# Diffusion tail of the collected current after an ion strike

## Model and conventions

A p-type substrate fills the half-space $z>0$. The plane $z=0$ is the edge of the depletion region of a reverse-biased junction. At $t=0$ an ion deposits electron–hole pairs in the substrate, and we follow the excess electrons. Their charge density $\rho$ and all charges and currents are counted as magnitudes. The premises are:

1. The substrate is field-free, and the electrons diffuse independently with a constant, isotropic diffusivity $D$.
2. The whole plane $z=0$ absorbs electrons throughout the event.
3. An electron that reaches the plane crosses the depletion region at once and adds its charge to the collected charge. Charge deposited inside the depletion region is not counted.
4. There is no recombination until Problem 6 introduces it.

The density is bounded at great depth and obeys

$$\frac{\partial\rho}{\partial t}=D\nabla^2\rho,\qquad \rho=0\ \text{ at } z=0. \tag{1}$$

Let $\lambda(z,t)=\iint\rho\,dx\,dy$ be the charge per unit depth. By Fick's law, the current that leaves the substrate through the plane, in the direction of decreasing $z$, is

$$i(t)=D\left.\frac{\partial\lambda}{\partial z}\right|_{z=0}. \tag{2}$$

## Problem 1. A point charge below the junction

A charge $Q$ is released at $x=y=0$ and depth $z_0$. Find $\rho$ and $\lambda$ for $t>0$.

**Solution.** Start from the Gaussian

$$g(x,t)=\frac{1}{\sqrt{4\pi Dt}}\exp\left(-\frac{x^2}{4Dt}\right).$$

It has unit area and contracts to a delta function as $t\to0$. Differentiation gives

$$\frac{\partial g}{\partial t}=\left(\frac{x^2}{4Dt^2}-\frac{1}{2t}\right)g=D\frac{\partial^2g}{\partial x^2},$$

so a product of three such factors, one for each coordinate, solves the diffusion equation in unbounded space.

To meet the boundary condition, subtract an image source at $-z_0$:

$$\rho=Q\,g(x,t)\,g(y,t)\,\big[g(z-z_0,t)-g(z+z_0,t)\big]. \tag{3}$$

Because $g$ is even, the bracket vanishes at $z=0$. The image lies outside the substrate, so the initial state in $z>0$ is the single point charge. Each lateral factor integrates to one, which leaves

$$\lambda=Q\,\big[g(z-z_0,t)-g(z+z_0,t)\big].$$

Lateral spreading has dropped out, so it has no effect on the current into the whole plane.

## Problem 2. The current pulse of the point charge

Find the current, the time and height of its peak, and the charge collected up to time $t$.

**Solution.** Since $\partial g/\partial x=-xg/(2Dt)$, the source and its image each contribute $Qz_0\,g(z_0,t)/(2Dt)$ to the slope of $\lambda$ at $z=0$. Equation (2) then gives

$$i_Q(t)=\frac{Qz_0}{\sqrt{4\pi Dt^3}}\exp\left(-\frac{z_0^2}{4Dt}\right). \tag{4}$$

The logarithmic derivative is

$$\frac{d\ln i_Q}{dt}=-\frac{3}{2t}+\frac{z_0^2}{4Dt^2}.$$

It changes sign once, from positive to negative, so the current has a single maximum. Its time and height are

$$t_p=\frac{z_0^2}{6D},\qquad i_p=3\sqrt{\frac{6}{\pi}}\;e^{-3/2}\,\frac{QD}{z_0^2}. \tag{5}$$

The numerical factor in $i_p$ is 0.925. Doubling the depth makes the peak four times later and four times lower. For $t\gg t_p$ the exponential in (4) tends to one, and the current falls as $t^{-3/2}$.

To integrate (4), substitute $u=z_0/(2\sqrt{Dt})$, for which $i_Q\,dt=-(2Q/\sqrt\pi)\,e^{-u^2}du$. The collected charge is

$$\int_0^t i_Q\,dt'=Q\,\operatorname{erfc}\left(\frac{z_0}{2\sqrt{Dt}}\right).$$

It tends to $Q$, so every electron is eventually collected. At the peak $u=\sqrt{3/2}$, and 8.33 % of the charge has arrived. Half has arrived when $u$ = 0.477, which is at 6.59 times $t_p$. Most of the charge therefore comes after the peak.

## Problem 3. A long normal track

The ion travels along the $z$ axis and leaves a uniform line charge density $q_l$ from $z=0$ to infinite depth. Find the current and the collected charge, and check the current against the depth profile.

**Solution.** Equation (1) is linear, so the track is a sum of point charges $q_l\,dz_0$. Integrating (4) over depth gives

$$i_\infty(t)=\frac{q_l}{\sqrt{4\pi Dt^3}}\int_0^\infty z_0\,e^{-z_0^2/(4Dt)}\,dz_0.$$

The integral equals $2Dt$. The current of the long track is thus

$$\boxed{\,i_\infty(t)=q_l\sqrt{\frac{D}{\pi t}}\,} \tag{6}$$

This is the diffusion tail. The integrand is largest at $z_0=\sqrt{2Dt}$, so the current is fed from ever deeper parts of the track as time passes. The current has no rising edge, because the track reaches up to the plane and the peak time (5) goes to zero with the depth.

The divergence at $t=0$ is integrable, and the collected charge is

$$Q_\infty(t)=2q_l\sqrt{\frac{Dt}{\pi}}. \tag{7}$$

For the check, consider the profile

$$\lambda(z,t)=q_l\,\operatorname{erf}\left(\frac{z}{2\sqrt{Dt}}\right).$$

It solves the one-dimensional diffusion equation, vanishes at $z=0$, and tends to $q_l$ at every $z>0$ as $t\to0$. Its slope at the plane is $q_l/\sqrt{\pi Dt}$, and multiplication by $D$ reproduces (6).

## Problem 4. How long is long?

The track now ends at depth $L$. Find the current and the collected charge, and determine when (6) applies.

**Solution.** With the upper limit $L$, the depth integral of Problem 3 becomes $2Dt\,[1-e^{-L^2/(4Dt)}]$. Hence

$$i_L(t)=i_\infty(t)\,\big(1-e^{-t_L/t}\big),\qquad t_L=\frac{L^2}{4D}. \tag{8}$$

The current falls short of (6) by the fraction $e^{-t_L/t}$, so a track is long as long as $t\ll t_L$. For $t\gg t_L$ the bracket tends to $t_L/t$, and

$$i_L\simeq\frac{q_lL^2}{4\sqrt{\pi D}\;t^{3/2}}.$$

The tail steepens from $t^{-1/2}$ to the $t^{-3/2}$ of a point charge.

For the collected charge, define for any length $a$ the function

$$F(a,t)=2\sqrt{\frac{Dt}{\pi}}\,\big(1-e^{-u^2}\big)+a\,\operatorname{erfc}u,\qquad u=\frac{a}{2\sqrt{Dt}}.$$

Differentiate it with respect to time, using $du/dt=-u/(2t)$. The exponential contributes $-au\,e^{-u^2}/(\sqrt\pi\,t)$, and the complementary error function contributes the same amount with the opposite sign. What remains is

$$\frac{\partial F}{\partial t}=\sqrt{\frac{D}{\pi t}}\,\big(1-e^{-a^2/(4Dt)}\big). \tag{9}$$

Since $F$ vanishes as $t\to0$, the collected charge is $q_lF(L,t)$. As $t\to\infty$, $F(a,t)$ tends to $a$, so the junction collects the whole deposit $q_lL$.

## Problem 5. How wide is wide?

A storage node receives the current that enters a disc of radius $R$ centred on the track. The rest of the plane belongs to other junctions and still absorbs. Find the node current and its total charge.

**Solution.** The boundary condition is unchanged, so (3) still holds. Its lateral factor does not depend on the source depth. With $r^2=x^2+y^2$, the share of the instantaneous current that enters the disc is therefore

$$\int_0^R\frac{e^{-r^2/(4Dt)}}{4\pi Dt}\,2\pi r\,dr=1-e^{-t_R/t},\qquad t_R=\frac{R^2}{4D}.$$

Multiplying (8) by this share gives

$$i_{LR}(t)=i_\infty(t)\,\big(1-e^{-t_L/t}\big)\big(1-e^{-t_R/t}\big). \tag{10}$$

A junction is wide as long as $t\ll t_R$. The track length and the node radius enter in the same way, so the smaller of the two ends the $t^{-1/2}$ range. When $t$ is much larger than both $t_L$ and $t_R$, each bracket supplies a factor $1/t$, and the current falls as $t^{-5/2}$.

To integrate (10), write $A=e^{-t_L/t}$ and $B=e^{-t_R/t}$, and use

$$(1-A)(1-B)=(1-A)+(1-B)-(1-AB).$$

Here $AB=e^{-S^2/(4Dt)}$ with $S=\sqrt{L^2+R^2}$. Each of the three terms has the form (9), so the charge on the node is

$$Q_{LR}(t)=q_l\,\big[F(L,t)+F(R,t)-F(S,t)\big]. \tag{11}$$

Its final value is $q_l(L+R-S)$, which tends to $q_lR$ for an infinitely long track. In (11), time and diffusivity appear as the product $Dt$. Without recombination, a change of $D$ thus rescales the time axis and leaves the final charge unchanged.

## Problem 6. Recombination and the range of the tail

Give the electrons a constant lifetime $\tau$. Find the node current and its total charge. Then bound the combined effect of finite length, finite width and recombination on (6).

**Solution.** Recombination adds $-\rho/\tau$ to the right side of the diffusion equation. If $\rho_0$ solves (1), substitution shows that $\rho_0e^{-t/\tau}$ solves the new equation with the same initial and boundary conditions. The node current is therefore

$$i(t)=q_l\sqrt{\frac{D}{\pi t}}\,\big(1-e^{-t_L/t}\big)\big(1-e^{-t_R/t}\big)\,e^{-t/\tau}. \tag{12}$$

Introduce the diffusion length $\ell=\sqrt{D\tau}$ and use the Laplace transform

$$\int_0^\infty\sqrt{\frac{D}{\pi t}}\;e^{-a^2/(4Dt)}\,e^{-t/\tau}\,dt=\ell\,e^{-a/\ell}.$$

Multiplying out the brackets of (12) gives four such terms, with $a=0$, $L$, $R$ and $S$. The total charge is $q_l\Lambda$, with the collection length

$$\Lambda=\ell\,\big(1-e^{-L/\ell}-e^{-R/\ell}+e^{-S/\ell}\big). \tag{13}$$

For an infinite track and an infinite node, $\Lambda=\ell$. In the opposite case, $\ell\gg S$, expand the exponentials. The term in $1/\ell$ cancels because $S^2=L^2+R^2$, and

$$\Lambda=L+R-S-\frac{S^3-L^3-R^3}{6\ell^2}+\dots$$

This recovers the final charge of Problem 5 as $\tau\to\infty$.

For the bound, note that $(1-A)(1-B)(1-C)\ge1-A-B-C$ for any three numbers between zero and one. Take $C=1-e^{-t/\tau}$, which is at most $t/\tau$. Then

$$1-\varepsilon(t)\le\frac{i(t)}{i_\infty(t)}\le1,\qquad \varepsilon(t)=e^{-t_L/t}+e^{-t_R/t}+\frac{t}{\tau}. \tag{14}$$

The function $\varepsilon$ increases with time. Under premises 1 to 3, the tail (6) therefore holds to within a chosen relative tolerance up to the time at which $\varepsilon$ reaches that tolerance.

## Problem 7. From current to upset

A model cell is upset when the charge deficit on its storage node exceeds a critical charge $Q_c$. Find the threshold line density for two cells:

- a DRAM-type cell, whose node floats until collection is complete;
- an SRAM-type cell, whose node is refilled by a constant current $I_r$ as long as it has a deficit.

**Solution.** The floating node keeps all the charge it collects. Its final deficit is $q_l\Lambda$, so its threshold is

$$q_{\mathrm{DRAM}}=\frac{Q_c}{\Lambda}. \tag{15}$$

For the restored node, first use the long-track current (6). By (7), the deficit is

$$\Delta(t)=2q_l\sqrt{\frac{Dt}{\pi}}-I_rt.$$

It grows while the tail exceeds $I_r$ and shrinks afterwards. The maximum lies where $i_\infty=I_r$:

$$t_m=\frac{q_l^2D}{\pi I_r^2},\qquad \Delta(t_m)=\frac{q_l^2D}{\pi I_r}.$$

Setting $\Delta(t_m)=Q_c$ gives

$$q_{\mathrm{SRAM}}=\sqrt{\frac{\pi I_rQ_c}{D}}. \tag{16}$$

At this threshold the maximum falls at $t_c=Q_c/I_r$, whatever the value of $D$. By then the node has collected $2Q_c$, of which the restoring current has replaced half.

Now let $q^*$ be the threshold for the full current (12). That current never exceeds $i_\infty$, so $q^*$ cannot lie below $q_{\mathrm{SRAM}}$. Suppose further that $\varepsilon(t_c)<1$. By (14), a track of density $q_{\mathrm{SRAM}}/[1-\varepsilon(t_c)]$ delivers at least $2Q_c$ by the time $t_c$, which leaves a deficit of at least $Q_c$. Hence

$$q_{\mathrm{SRAM}}\le q^*\le\frac{q_{\mathrm{SRAM}}}{1-\varepsilon(t_c)}. \tag{17}$$

## Problem 8. A track in model silicon at 77 K

A model of p-type silicon has an assumed electron mobility $\mu$ of 10000 cm²/(V s) at 77 K. For comparison, its assumed mobility at 300 K is 1200 cm²/(V s). The electrons are nondegenerate, so the Einstein relation $D=\mu k_BT/q$ holds, with $k_B$ the Boltzmann constant and $q$ the elementary charge. The lifetime is assumed to be 1000 ns at both temperatures.

A normal track has $q_l$ = 12 fC/µm and $L$ = 20 µm, and it is centred on a node of radius $R$ = 4 µm. The SRAM-type cell has an assumed critical charge of 5 fC and an assumed restoring current of 50 µA. The DRAM-type cell has an assumed critical charge of 20 fC. These cell parameters are the same at both temperatures. Since they and the transport parameters are assumed, all results below are the model's.

(a) Find the diffusivities. Find the peak of the current into the whole plane from a point charge of 10 fC at a depth of 3 µm, without recombination.

(b) Find the track current at 77 K, and the time up to which (6) is guaranteed to within 1 %.

(c) Decide whether the track upsets the SRAM-type cell at each temperature.

(d) Do the same for the DRAM-type cell.

**Solution.**

**(a)** The Einstein relation, the definitions of $t_R$, $t_L$ and $\ell$, and (5) give:

| Quantity | 77 K | 300 K |
|---|---|---|
| $D$ (cm²/s) | 66.4 | 31.0 |
| $t_R$ (ns) | 0.603 | 1.29 |
| $t_L$ (ns) | 15.1 | 32.2 |
| $\ell$ (µm) | 81.5 | 55.7 |
| Point charge, $t_p$ (ps) | 226 | 484 |
| Point charge, $i_p$ (µA) | 6.82 | 3.19 |

Because $D$ is proportional to $\mu T$, cooling raises the diffusivity if the mobility grows by more than the temperature ratio, here 3.90. The assumed mobility grows by a factor of 8.33, so $D$ grows by a factor of 2.14. The pulse of the point charge is earlier and higher by that same factor.

**(b)** Equations (6) and (12) give, at 77 K:

| $t$ (ns) | Long-track tail $i_\infty$ (µA) | Node current $i$ (µA) | $i/i_\infty$ |
|---|---|---|---|
| 0.05 | 78.0 | 78.0 | 1.000 |
| 0.2 | 39.0 | 37.1 | 0.951 |
| 1 | 17.4 | 7.89 | 0.452 |
| 10 | 5.51 | 0.249 | 0.045 |

The bound $\varepsilon(t)$ reaches the tolerance at 131 ps. At that time the term $e^{-t_R/t}$ is the largest of the three, so it is the escape of electrons to the surrounding junctions that ends the $t^{-1/2}$ range. At equal times, the long-track tail is 1.46 times as large as at 300 K, the square root of the ratio of diffusivities.

The node current bends away from the $t^{-1/2}$ tail around $t_R$ = 0.603 ns, whereas the current into the whole plane follows the tail until $t$ approaches $t_L$ = 15.1 ns. The figure shows (6), (8) and (12) on logarithmic axes at 77 K, for $q_l$ = 12 fC/µm, $L$ = 20 µm, $R$ = 4 µm and, in (12), $\tau$ = 1000 ns. Beyond $t_L$ the whole-plane current steepens towards $t^{-3/2}$ and the node current towards $t^{-5/2}$, well before recombination becomes important.

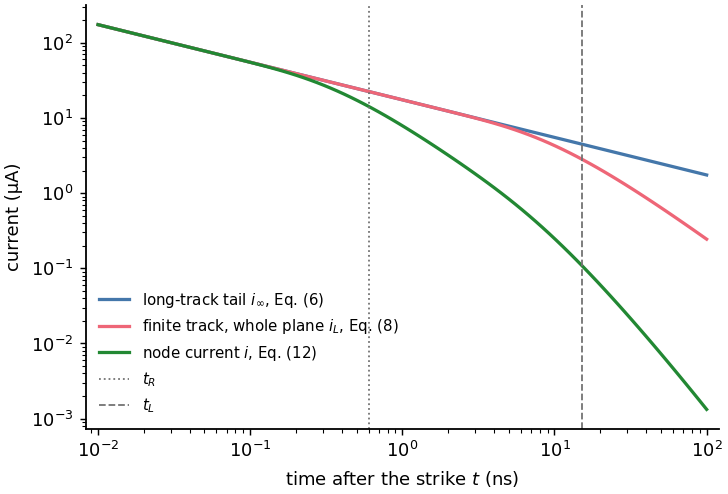

**(c)** The deciding time is $t_c$ = 100 ps. Equation (16) gives a threshold of 10.9 fC/µm at 77 K and of 15.9 fC/µm at 300 K.

At 77 K, $\varepsilon(t_c)$ is 0.25 %, so (17) places the threshold for the full current between 10.88 and 10.91 fC/µm. The track, with 12 fC/µm, lies above the upper limit and upsets the cell. At 300 K it lies below the lower limit in (17), and the cell holds its state.

**(d)** Equation (13) gives a collection length of 3.594 µm at 77 K and of 3.584 µm at 300 K. Without recombination it would be $L+R-S$ = 3.604 µm at both temperatures. At 77 K the node collects 43.1 fC of the 240 fC deposited.

By (15), the thresholds are 5.56 fC/µm at 77 K and 5.58 fC/µm at 300 K, so the track upsets the DRAM-type cell at both temperatures. Without recombination, (11) reaches the critical charge after 350 ps in the cold model and after 749 ps in the warm one.

Cooling the model to 77 K thus changes the threshold of the floating node by less than 1 %, because nearly the same charge arrives in a shorter time. It lowers the threshold (16) of the restored node by 32 %, because the tail $q_l\sqrt{D/(\pi t)}$ grows with $D$ while the restoring current stays fixed.